## Threshold power laws of internal photoemission

Light absorbed in aluminium can lift electrons over the barrier into the conduction band of an adjoining SiO₂ film. The yield $Y$ is the number of electrons that enter the oxide per absorbed photon. Its dependence on photon energy near threshold is fixed by the energy distribution of the excited electrons and by their chance of crossing the interface.

**Conventions.** Electron energies $E$ are measured from the upper edge of the occupied states, which in the metal at zero temperature is the Fermi level. The barrier $\phi>0$ is the distance from that edge up to the oxide conduction-band edge. One photon of energy $h\nu$ excites one electron, so the highest excited energy is $E=h\nu$. The excess photon energy is

$$\varepsilon = h\nu-\phi .$$

Let $N(E)\,dE$ be the number of excited electrons that reach the interface with energy in $dE$, per absorbed photon, and let $P(E)$ be their escape probability. The escape probability is linear in the excess electron energy:

$$P(E)=A\,(E-\phi)\quad (E\ge\phi),\qquad P(E)=0\quad (E<\phi).$$

Two distributions are considered. Both vanish for $E>h\nu$, and both keep the stated form from $h\nu$ down to $\phi$:

- **Step edge:** $N(E)=N_0$.
- **Linear edge:** $N(E)=N_1\,(h\nu-E)$, which rises from zero as $E$ decreases from the upper edge.

The coefficients $A$, $N_0$ and $N_1$ do not depend on $h\nu$.

**Result.** For $\varepsilon\ge 0$,

$$Y_{\text{step}}=\frac{A N_0}{2}\,(h\nu-\phi)^2,\qquad Y_{\text{linear}}=\frac{A N_1}{6}\,(h\nu-\phi)^3,$$

and both yields vanish for $\varepsilon<0$.

The step edge describes the metal when occupied states within $\varepsilon$ of the Fermi level are excited at equal rates per unit energy and the excited electrons reach the interface with a probability that does not depend on energy. A photon moves each initial energy $E_i\le 0$ to $E_i+h\nu$. The uniform initial distribution ending at $E_i=0$ thus becomes a uniform excited distribution ending at $h\nu$. An initial distribution proportional to $-E_i$ becomes the linear edge in the same way.

### First derivation: summing over electron energy

An electron contributes to the yield if it reaches the interface and escapes. Summing over energies gives

$$Y=\int_{\phi}^{h\nu}N(E)\,P(E)\,dE .$$

The lower limit is set by the escape probability and the upper limit by the photon energy. Put $u=E-\phi$, so that $u$ runs from $0$ to $\varepsilon$ and $h\nu-E=\varepsilon-u$.

For the step edge,

$$Y_{\text{step}}=A N_0\int_0^{\varepsilon}u\,du=\frac{A N_0}{2}\,\varepsilon^2 .$$

One power of $\varepsilon$ comes from the widening energy window and the other from the growing escape probability within it.

For the linear edge,

$$Y_{\text{linear}}=A N_1\int_0^{\varepsilon}u\,(\varepsilon-u)\,du
=A N_1\left(\frac{\varepsilon^3}{2}-\frac{\varepsilon^3}{3}\right)
=\frac{A N_1}{6}\,\varepsilon^3 .$$

The integrand vanishes at both ends of the window. Electrons at the upper edge have the largest escape probability but vanishing density, while those at the barrier have the largest density but vanishing escape probability.

### Second derivation: counting transverse channels

The second route does not postulate a linear escape probability. It starts from the states on the two sides of a flat interface and counts the particle flux that crosses it.

Let the metal electrons have an isotropic parabolic band of mass $m$, with its bottom at energy $-B$, where $B>0$. Let the oxide conduction band be parabolic and isotropic with mass $m_{\text{ox}}\le m$ and edge at $\phi$. Translational symmetry along the interface conserves the transverse wavevector $\mathbf k_\parallel$. Each $\mathbf k_\parallel$ is therefore a separate one-dimensional channel.

**Threshold of a channel.** In the oxide, the transverse motion takes up the energy

$$t=\frac{\hbar^2k_\parallel^2}{2m_{\text{ox}}}.$$

A propagating oxide state in this channel requires $E\ge\phi+t$. The corresponding metal state exists too: its transverse energy is $(m_{\text{ox}}/m)\,t\le t\le E-\phi$, which is less than its total kinetic energy $E+B$.

**Number of channels.** Per unit interface area and per spin, the channels with transverse oxide energy below $t$ number

$$\frac{\pi k_\parallel^2}{(2\pi)^2}=\frac{m_{\text{ox}}\,t}{2\pi\hbar^2}.$$

Their density in $t$ is therefore the constant $m_{\text{ox}}/(2\pi\hbar^2)$.

**Flux in one channel.** Let $f(E)$ be the occupation of excited metal states moving towards the interface, the same for all directions at a given energy. With $z$ pointing into the oxide, the normal velocity is $v_z=\hbar^{-1}\partial E/\partial k_z$. The incident flux at fixed $\mathbf k_\parallel$ is

$$f\,v_z\,\frac{dk_z}{2\pi}=f(E)\,\frac{dE}{2\pi\hbar}.$$

The velocity has cancelled against the one-dimensional density of states.

**Total flux.** Let every open channel transmit with the same constant probability $\tau$. With two spins, and with $\Phi$ the absorbed photon flux per unit area, the yield is

$$Y=D\int_0^{\varepsilon}dt\int_{\phi+t}^{h\nu}f(E)\,dE,\qquad
D=\frac{\tau\,m_{\text{ox}}}{2\pi^2\hbar^3\,\Phi}.$$

The outer integral stops at $t=\varepsilon$ because the threshold of that channel coincides with the upper edge $h\nu$.

For a step edge in occupation, $f=f_0$ below $h\nu$. Each channel contributes in proportion to its own excess energy $\varepsilon-t$, and

$$Y_{\text{step}}=D f_0\int_0^{\varepsilon}(\varepsilon-t)\,dt=\frac{D f_0}{2}\,\varepsilon^2 .$$

For a linear edge, $f=f_1(h\nu-E)$, the contribution of one channel is

$$f_1\int_{\phi+t}^{h\nu}(h\nu-E)\,dE=\frac{f_1}{2}(\varepsilon-t)^2 ,$$

and the sum over channels gives

$$Y_{\text{linear}}=\frac{D f_1}{2}\int_0^{\varepsilon}(\varepsilon-t)^2\,dt=\frac{D f_1}{6}\,\varepsilon^3 .$$

At constant absorbed flux and constant $f_0$ and $f_1$, these are the square and cubic laws. Here one power of $\varepsilon$ counts the open channels, and the remaining powers come from the flux within each channel.

### What each route assumes

**The first route** assumes the linear form of $P(E)$ and the shape of the arriving distribution $N(E)$. It needs no statement about masses, directions or conservation of transverse momentum. Any transport loss that multiplies the yield by an energy-independent factor can be absorbed in $A$.

**The second route** assumes a flat interface, conserved transverse wavevector, parabolic isotropic bands with $m_{\text{ox}}\le m$, an isotropic occupation and a constant transmission $\tau$. From these it derives the escape law. At energy $E$ the kinetic energy in the metal is $K=E+B$, and the incident flux is proportional to $mK$. The transmitted flux is proportional to $\tau m_{\text{ox}}(E-\phi)$ with the same prefactor, so

$$P(E)=\tau\,\frac{m_{\text{ox}}}{m}\,\frac{E-\phi}{K}.$$

This becomes the linear law of the first route when $K$ is replaced by its threshold value $K_0=B+\phi$, with $A=\tau m_{\text{ox}}/(mK_0)$. In the second route the replacement is unnecessary: the arriving distribution is proportional to $Kf$, and $K$ cancels in the product $NP$.

The distinction matters if $N$, rather than $f$, is flat. Retaining $K=K_0+u$ then gives

$$Y=\tau N_0\frac{m_{\text{ox}}}{m}\int_0^\varepsilon\frac{u\,du}{K_0+u}
=\tau N_0\frac{m_{\text{ox}}}{m}\left[\varepsilon-K_0\ln\!\left(1+\frac{\varepsilon}{K_0}\right)\right].$$

Its ratio to the square law is

$$\rho=\frac{2K_0}{\varepsilon^2}\left[\varepsilon-K_0\ln\!\left(1+\frac{\varepsilon}{K_0}\right)\right],$$

which tends to 1 as $\varepsilon/K_0\to0$.

**An energy-dependent transmission** can change the exponents. If $\tau=\tau_1\sqrt{E-\phi-t}$, with constant $\tau_1$, the step edge gives

$$Y\propto\int_0^\varepsilon dt\int_0^{\varepsilon-t}\sqrt w\,dw=\frac{4}{15}\,\varepsilon^{5/2}.$$

The linear edge has the additional factor $\varepsilon-t-w$ in the integrand and gives $\tfrac{8}{105}\varepsilon^{7/2}$. Each exponent rises by one half.

**Both routes** assume a fixed barrier, no tunnelling below it, single-photon excitation and coefficients independent of photon energy. The last premise concerns normalisation. If each absorbed photon produces one arriving electron spread uniformly over $0<E<h\nu$, then $N_0=1/h\nu$. The quantity proportional to $\varepsilon^2$ is then $h\nu\,Y$.

**Both routes** also assume a sharp upper edge. To find the effect of temperature on the step edge, multiply $N_0$ by the Fermi function $[1+e^{(E-h\nu)/k_BT}]^{-1}$. With $x=\varepsilon/k_BT\ge0$, splitting the energy integral at $E=h\nu$ gives

$$\frac{Y}{A N_0}=\frac{\varepsilon^2}{2}+(k_BT)^2\left[\frac{\pi^2}{6}-\int_x^\infty\frac{v-x}{e^v+1}\,dv\right].$$

The remaining integral is positive and decreases with $x$ from its value $\pi^2/12$ at $x=0$. The bracket therefore lies between $\pi^2/12$ and $\pi^2/6$, and the relative excess over the square law is less than $\pi^2(k_BT)^2/(3\varepsilon^2)$.

### A model aluminium–SiO₂ interface

Take the work function of the aluminium (100) face, 4.31 eV (compiled value, Richard Tran 2019), and an assumed oxide electron affinity of 1.0 eV. With no interface dipole and no field or image-force lowering, the model barrier is their difference:

$$\phi=3.31\ \text{eV}.$$

The table compares the two laws for this barrier. Each yield is divided by its own value at the highest photon energy, so the prefactors cancel. The step-edge column is the metal model; the linear-edge column describes a model emitter with the same $\phi$.

| $h\nu$ (eV) | $\varepsilon$ (eV) | Step edge | Linear edge |
|---:|---:|---:|---:|
| 3.6 | 0.290 | 0.106 | 0.0346 |
| 3.9 | 0.590 | 0.439 | 0.291 |
| 4.2 | 0.890 | 1 | 1 |

For the second route, assume a band depth $B=12$ eV, a mass ratio $m_{\text{ox}}/m=0.5$ and $\tau=1$. At $E=3.9$ eV the escape probability is 0.0186. At the same photon energy, the ratio for a flat arriving distribution is $\rho=0.9750$. At 300 K the thermal bound on the relative excess is 0.0063. These values belong to the model.

**Extracting the barrier.** A plot of $Y^{1/2}$ against $h\nu$ is a straight line for the step edge, and a plot of $Y^{1/3}$ is straight for the linear edge. Each line meets zero at $h\nu=\phi$. For a yield proportional to $\varepsilon^s$ plotted as $Y^{1/r}$, the tangent at $\varepsilon_0>0$ meets zero at

$$\phi_{\text{app}}=\phi+\varepsilon_0\left(1-\frac rs\right),$$

because the ordinate divided by its slope is $(r/s)\,\varepsilon_0$.

Plotting the cube root of a square-law yield thus lowers the apparent barrier by $\varepsilon_0/2$. In the aluminium model, the tangent at 3.9 eV gives 3.02 eV instead of 3.31 eV. Conversely, plotting the square root of a cubic-law yield raises the apparent barrier by $\varepsilon_0/3$, to 3.51 eV at the same photon energy. The tangent at $\varepsilon_0>0$ therefore gives the barrier only if the plotted root $r$ equals the yield exponent $s$.

The plot below shows the square and cube roots of the step-edge yield for the model barrier $\phi=3.31$ eV, each divided by its value at $h\nu=4.2$ eV. The square root is straight above threshold and meets zero at $\phi$. The cube root is curved, and its tangent at 3.9 eV meets zero at 3.02 eV, below the barrier.

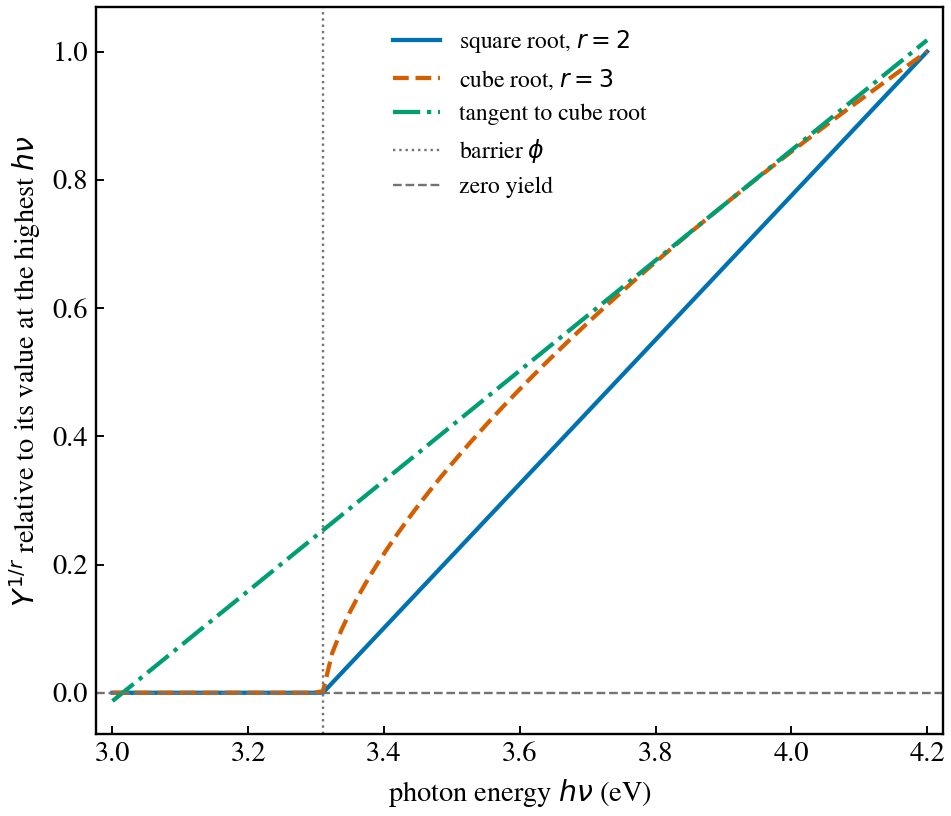

